# Critical Cu6Sn5 thickness for Cu3Sn growth: the steady-flux assumption

## Statement

In a planar couple Cu | Cu3Sn | Cu6Sn5 | Sn, let index 1 denote Cu3Sn and index 2 denote Cu6Sn5. If Cu crosses each layer in a steady flux, a Cu3Sn layer of vanishing thickness grows when

$$x_2 > D_2\left[\frac{N_2}{N_1K_1}-\frac{1}{K_2}\right].$$

If the right side is negative, Cu3Sn grows from the start.

The assumption examined here is that the flux in Cu6Sn5 is steady. For large $K_2$, where Cu6Sn5 is diffusion controlled, the steady threshold is

$$x_0=\frac{D_2N_2}{N_1K_1}.$$

When the steady flux is replaced by the solution of the diffusion equation, the threshold becomes

$$x_2^*=x_0\left[1+\frac{\varepsilon}{6}+O(\varepsilon^2)\right],\qquad \varepsilon=\frac{N_2}{r},$$

where $r$ is the Cu:Sn atomic ratio at the Sn-rich limit of Cu6Sn5. The Cu stored in the composition gradient therefore delays Cu3Sn. For the model couple below, the first correction is 0.556 % of the threshold thickness.

## Conventions and premises

- Cu is mobile and Sn is immobile. The Cu contains no Sn, and the Sn contains no dissolved Cu.
- Composition $u$ is the number of Cu atoms per Sn atom. $N_i$ is the width of the composition range of phase $i$ in this measure.
- $\Omega$ is the volume of Cu6Sn5 per Sn atom, taken as constant across its composition range. The coordinate $y$ is $\Omega$ times the number of Sn atoms per area, counted from the Cu side. In Cu6Sn5 it equals distance.
- The scaled flux $\varphi=\Omega j$ is a velocity, where $j$ is the number of Cu atoms crossing unit area per time relative to the Sn atoms. In each layer $\varphi_i=-D_i\,\partial u/\partial y$, with constant $D_i$.
- $K_i$ combines the linear interface reactions of layer $i$. They take up a composition difference $\varphi_i/K_i$.
- In the limit $K_2\to\infty$, Cu6Sn5 has $u=r+N_2$ on its Cu side, both against Cu and against a vanishing Cu3Sn layer. On its Sn side $u=r$. Its growth starts at zero thickness.

## Where the assumption enters

Let the Cu3Sn/Cu6Sn5 interface lie at $y=x_1$, with compositions $u_1$ and $u_2$ on its two sides and $u_1>u_2$. An advance $dx_1$ converts Cu6Sn5 into Cu3Sn and takes up the scaled Cu amount $(u_1-u_2)\,dx_1$. Conservation of Cu gives

$$(u_1-u_2)\frac{dx_1}{dt}=\varphi_1-\varphi_2 .$$

Cu3Sn grows when $\varphi_1>\varphi_2$, with both fluxes taken at this interface.

In a steady layer the flux is the same at every $y$. The diffusion drop $\varphi_ix_i/D_i$ and the reaction drop $\varphi_i/K_i$ then add up to $N_i$:

$$\varphi_i=\frac{N_i}{1/K_i+x_i/D_i}.$$

For $x_1\to0$ this gives $\varphi_1=N_1K_1$. The condition $\varphi_1>\varphi_2$ becomes $1/K_2+x_2/D_2>N_2/(N_1K_1)$, which is the stated criterion.

The steady-flux assumption thus enters through $\varphi_2$. It supplies the flux at the Cu side of Cu6Sn5 from the mean gradient of the layer. A growing layer also has to fill its own composition gradient, so more Cu enters at the Cu side than leaves at the Sn side.

## Derivation of the correction

Take $K_2\to\infty$ and consider Cu6Sn5 between $y=0$ and $y=x_2(t)$ before Cu3Sn has finite thickness. Conservation of Cu requires

$$\frac{\partial u}{\partial t}=D_2\frac{\partial^2u}{\partial y^2},\qquad
-D_2\left.\frac{\partial u}{\partial y}\right|_{x_2}=r\frac{dx_2}{dt}.$$

The second equation holds because each Sn atom joining the layer needs $r$ Cu atoms. The boundary values and the diffusion equation are satisfied by

$$u=r+N_2\left[1-\frac{\operatorname{erf}\!\big(y/2\sqrt{D_2t}\big)}{\operatorname{erf}\lambda}\right],\qquad x_2=2\lambda\sqrt{D_2t}.$$

Inserting this solution into the balance at $x_2$ fixes $\lambda$:

$$\sqrt{\pi}\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon .$$

The left side increases from zero without bound for $\lambda>0$, so there is one positive root.

The flux at $y=0$ is

$$\varphi_2(0)=\frac{N_2D_2}{x_2}\,g,\qquad g=\frac{2\lambda}{\sqrt{\pi}\operatorname{erf}\lambda}.$$

The factor $g$ does not depend on time. Setting $\varphi_2(0)=N_1K_1$ gives the threshold $x_2^*=g\,x_0$ within the stated premises.

For small $\varepsilon$, expansion of the equation for $\lambda$ gives

$$2\lambda^2+\frac43\lambda^4+O(\lambda^6)=\varepsilon
\quad\Rightarrow\quad
\lambda^2=\frac{\varepsilon}{2}-\frac{\varepsilon^2}{6}+O(\varepsilon^3).$$

The flux factor is

$$g=1+\frac{\lambda^2}{3}+O(\lambda^4)=1+\frac{\varepsilon}{6}+O(\varepsilon^2),$$

which proves the correction.

A Cu balance confirms the difference between the inlet and outlet fluxes. In units of $N_2D_2/x_2$, the flux leaving at $x_2$ is $ge^{-\lambda^2}=1-\varepsilon/3+O(\varepsilon^2)$. The difference between inlet and outlet is $\varepsilon/2$ to first order. A linear profile stores an average excess $N_2/2$ above $r$, and its growth takes up $(N_2/2)\,dx_2/dt$. With $dx_2/dt=N_2D_2/(rx_2)$ to leading order, this is the same $\varepsilon/2$.

## Effect on the waiting time

The steady description gives $r\,dx_2/dt=N_2D_2/x_2$, hence $x_2^2=2\varepsilon D_2t$. Its threshold is reached at

$$t_0=\frac{x_0^2}{2\varepsilon D_2}.$$

With storage, $t^*=(x_2^*)^2/(4\lambda^2D_2)$. The squared thickness contributes a factor $1+\varepsilon/3$, and the slower growth contributes another $1+\varepsilon/3$. Therefore

$$t^*=t_0\left[1+\frac{2\varepsilon}{3}+O(\varepsilon^2)\right].$$

The relative correction to the time is four times that to the thickness, to first order.

Replacing the steady flux by the full diffusion solution raises the threshold thickness and, more strongly, the waiting time; the plot shows both ratios against $\varepsilon$ for $K_2\to\infty$, with their first-order forms. The time ratio stays close to its first-order line over the whole range, while the thickness ratio gradually falls below its own. The vertical line marks the model couple treated below, at $\varepsilon=$ 0.0333, where both first-order forms are accurate.

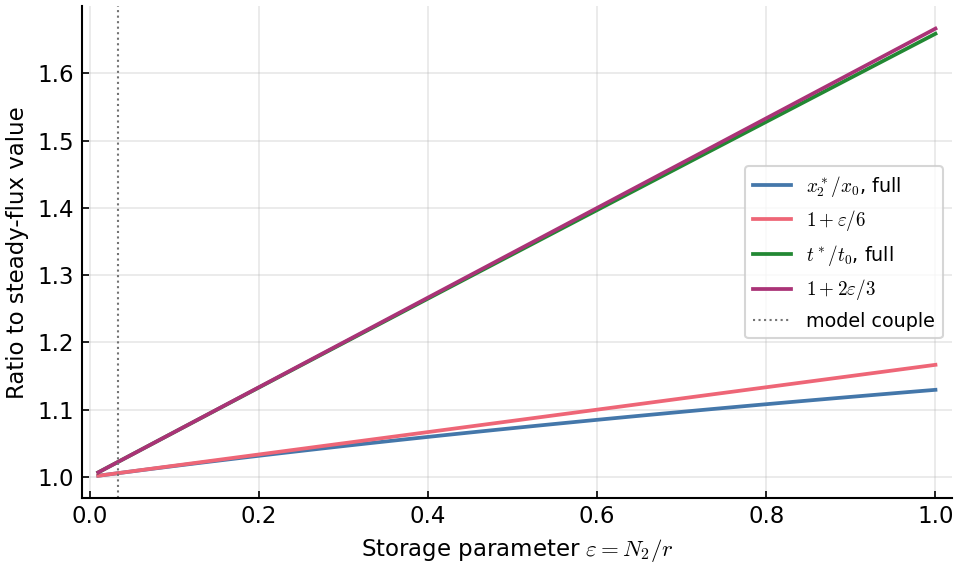

## Size in a diffusion-controlled couple

Consider a model couple with $r=6/5$ and these assumed parameters: $N_1=$ 0.03, $N_2=$ 0.04, $D_2=$ 100 nm²/s and $K_1=$ 0.1 nm/s. They give $\varepsilon=$ 0.0333 and $\lambda=$ 0.128.

| Description of Cu6Sn5 | Threshold thickness (nm) | Time to threshold (s) |
|---|---:|---:|
| Steady flux | 1333.3 | 2.667 × 10⁵ |
| First correction | 1340.7 | 2.726 × 10⁵ |
| Full diffusion solution | 1340.7 | 2.726 × 10⁵ |

The first correction adds 7.41 nm to the thickness and 2.22 % to the waiting time. These are results of the model couple.

The limit $K_2\to\infty$ omits the term $-D_2/K_2$ of the steady criterion. This term and the storage correction have equal magnitude when

$$\frac{D_2}{K_2}=\frac{\varepsilon}{6}\,x_0
\quad\Rightarrow\quad
K_2=\frac{6rN_1K_1}{N_2^2}.$$

For the model couple this rate is 13.5 nm/s. Above it, the storage correction is the larger of the two first-order terms, and the threshold is shifted upward from $x_0$ to first order. Below it, the reaction term is the larger, and the shift is downward to first order.